SHORTEST SLICING TIME OF A ROUND INGOT AT LIMITED BOW: SOLUTION KEY

Problem

A silicon ingot of diameter 200 mm is cut across its axis by a tensioned wire with slurry. The bow of the wire inside the cut may not exceed h. Find the shortest cutting time, its scaling, and the changes caused by a limit on the line load and by the free wire outside the cut.

Conventions and premises

R is the ingot radius. The depth coordinate z runs from −R at entry to +R at exit. The chord is L(z) = 2√(R² − z²). V is the wire speed, T the tension and q the force per unit length of contact. The feed speed v is the rate at which the cut deepens.

Preston's law is taken as v = KVq, so K has the unit m/N. T, K and V are constant along the cut, slopes of the wire are small, and its weight and bending stiffness are left out. The cut is quasi-steady: at each moment the whole cutting front advances at one speed, and one value of z fixes the chord.

(a) Dimensional analysis

The product KVT has the dimension length²/time. With t, R, h, KV and T, and three base dimensions (length, time, force), two groups remain:

KVTt/R² = f(h/R).

In the quasi-steady model, the speed is proportional to q, and q is proportional to the bow at a given chord. Doubling the permitted bow therefore doubles every permitted speed and halves the time. Hence f is proportional to R/h, and

t = C R³/(KVTh).

The number C needs the wire shape and the chord.

(b) The shortest time

A uniform front speed requires a uniform q. Force balance gives the wire the curvature q/T. With x measured from mid-chord, the slope is qx/T, and integration from 0 to L/2 gives the bow

b = qL²/(8T).

The condition b ≤ h becomes q ≤ 8Th/L², so

v ≤ 8KVTh/L².

For every permitted schedule,

t = ∫ dz/v ≥ ∫ L² dz/(8KVTh), from −R to R.

Since ∫ L² dz = 4(2R³ − 2R³/3) = 16R³/3,

t₀ = 2R³/(3KVTh), so C = 2/3.

Equality requires the bow to equal h at almost every depth. The fastest feed thus varies as 1/L². It diverges at entry and exit, while the integral stays finite.

At the diameter the permitted feed is v₀ = 2KVTh/R². A constant feed must respect this smallest value, and takes 2R/v₀ = R³/(KVTh) = 3t₀/2. Following the chord saves one third of that time.

(c) A limit on the line load

Let q also be limited to q_m. This adds one group, q_mR/T. Define

λ = 2Th/(q_mR²), ω = q_mR/T, so that λω = 2h/R.

Here λ is the ratio of the bow-limited load at the diameter to q_m. With s = z/R, the shortest time is

t = (R/v₀) ∫ max(λ, 1 − s²) ds, from −1 to 1.

For λ < 1 the two limits meet at |s| = √(1 − λ), where the chord is L_c = 2R√λ. The load limit acts on shorter chords, the bow limit on longer ones. Integrating the two parts gives

t = (2R/v₀) g(λ), g(λ) = λ + (2/3)(1 − λ)^(3/2).

Small λ. The expansion (1 − λ)^(3/2) = 1 − 3λ/2 + 3λ²/8 + λ³/16 + … cancels the linear term in g, and

t = t₀ (1 + 3λ²/8 + λ³/16 + …).

The correction is quadratic because the load-limited depth is proportional to λ, and so is the added time per unit depth.

λ just below 1. Put λ = 1 − ε. Then

t = [2R/(KVq_m)] [1 + (2/3)ε^(3/2)/(1 − ε)],

with leading correction (2/3)ε^(3/2).

λ ≥ 1. The load limit acts at every depth, and t = 2R/(KVq_m). The time is then proportional to R and independent of h and T.

The crossover λ = 1 can be read as a radius or as a bow:

R_c = √(2Th/q_m), h_c = q_mR²/(2T).

Raising the permitted bow beyond h_c gives no shorter time in this model.

(d) Local exponents

For λ < 1, g′(λ) = 1 − √(1 − λ). Define p = λg′/g. Logarithmic differentiation of t = R³g/(KVTh), with the other parameters fixed, gives these exponents:

R: 3 − 2p
h and T: −1 + p
q_m: −p
K and V: −1

For small λ, p = 3λ²/4 to leading order. At λ = 1, p = 1, and the exponent of R has fallen from 3 to 1.

(e) Small and large ω: consistency of the quasi-steady cut

At constant bow h, the wire ends lead the middle by h, and the front has the shape 4hx²/L² = hx²/(R² − z²) relative to its middle. As the chord changes, this shape changes. Differentiating with respect to z at fixed x, and then setting x = L/2, gives the speed difference between end and middle, relative to v:

r = 2hz/(R² − z²).

The condition |r| ≪ 1 is the quasi-steady condition. The value |r| = 1 is reached at |z| = √(R² + h²) − h, which for h ≪ R lies at a depth h from the rim, to leading order. Without a load limit, two rim layers of depth h contain the fraction

(3/2)(h/R)² − (1/2)(h/R)³

of t₀, as follows from integrating 1 − s² over them.

With a load limit and λ < 1, the largest |r| in the bow-limited part occurs at L_c:

|r|max = ω√(1 − λ).

In the load-limited part the curvature is q_m/T whatever the chord, so a front of this fixed shape advances at the uniform speed KVq_m.

The slope at the end of the contact is qL/(2T). It falls with L where the bow is limited and rises with L where the load is limited. Its maximum is therefore at L_c:

4h/L_c = ω√λ.

Small ω thus secures both the quasi-steady condition and small slopes. As ω grows towards 1 at small λ, the bow-limited part reaches the layer where |r| is of order 1. Since ω = 2h/(Rλ), the cubic law with a small load correction and a consistent quasi-steady cut needs

2h/R ≪ λ ≪ 1.

This window exists for h ≪ R.

(f) The free wire outside the cut

Let the wire guides be a distance S ≥ 2R apart, with the contact centred between them. Each free length (S − L)/2 has the slope qL/(2T). Adding its deflection to the bow in the cut gives the total bow

B = qL²/(8T) + qL(S − L)/(4T) = qL(2S − L)/(8T).

Suppose that B ≤ H replaces the limits on b and q. Then v ≤ 8KVTH/[L(2S − L)]. With ∫ L dz = πR²,

t_H = [R²/(KVTH)] (πS/4 − 2R/3).

For S ≫ R this tends to πSR²/(4KVTH), with the leading correction factor 1 − 8R/(3πS). The feed then varies as 1/L and the time as R². At the smallest span, S = 2R, the time is (π/2 − 2/3)R³/(KVTH), and the power of R is again 3.

Comparison with t₀ gives

t_H/t₀ = (h/H)[3πS/(8R) − 1].

The two times are equal at H = h[3πS/(8R) − 1].

(g) Numbers for the 200 mm ingot

The model uses these assumed parameters: K = 5 × 10⁻⁸ m/N, V = 10 m/s, T = 25 N, h = 2 mm, q_m = 40 N/m and S = 400 mm. The results belong to this model saw.

Bow limit alone:
KVT = 12.5 mm²/s
v₀ = 5 µm/s
t₀ = 7.41 hours
Constant feed v₀: 11.1 hours

Bow and load limits:
λ = 0.250
L_c = 100 mm
Largest feed KVq_m = 20 µm/s
t = 7.59 hours
Increase over t₀: 2.45 %; the term 3λ²/8 alone gives 2.34 %
Local exponent of R: 2.90
Local exponent of h: −0.951

Crossovers:
Diameter 2R_c = 100 mm at the stated h
Bow h_c = 8 mm at the stated diameter
Time at and beyond h_c: 2.78 hours

Consistency:
ω = 0.160
|r|max = 0.139
Largest slope = 0.0800
2h/R = 0.0400, which is below λ

Free wire:
With a total-bow limit alone, the time equals t₀ at H = 7.42 mm.

The next table varies the permitted bow and keeps the other parameters.

h (mm) | λ | shortest time (hours) | constant feed (hours)
1 | 0.125 | 14.9 | 22.2
2 | 0.250 | 7.59 | 11.1
4 | 0.500 | 4.09 | 5.56

From the first row to the second, doubling h divides the shortest time by 1.96. From the second to the third it divides the time by 1.86. The smaller second factor shows the approach to the load-limited regime.

The plot below shows the shortest time against the ingot diameter at fixed h = 2 mm and q_m = 40 N/m, with K, V and T as above. Up to 2R_c = 100 mm the time with both limits follows the load-limited line, proportional to R. Beyond this diameter it rises more steeply and approaches the cubic law of the bow limit from above.

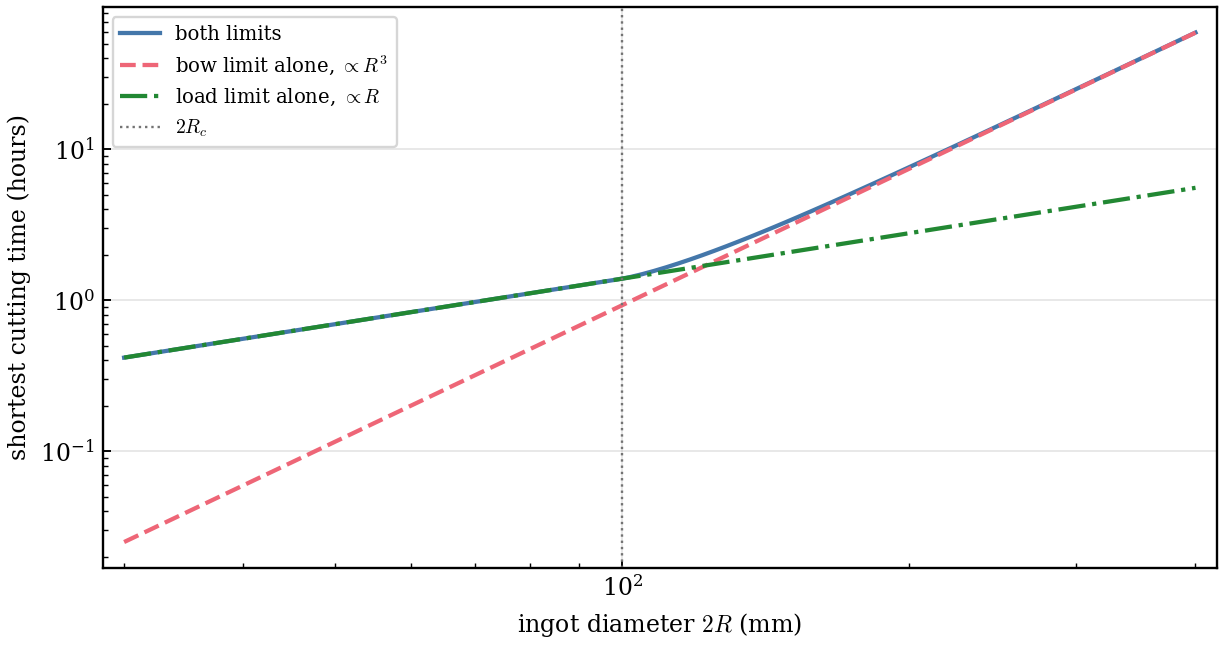

Final result

With the bow limit alone, t ≥ 2R³/(3KVTh), attained by v = 8KVTh/L². With the additional load limit and λ < 1, this time is multiplied by 3g(λ)/2; for λ ≥ 1 the shortest time is 2R/(KVq_m).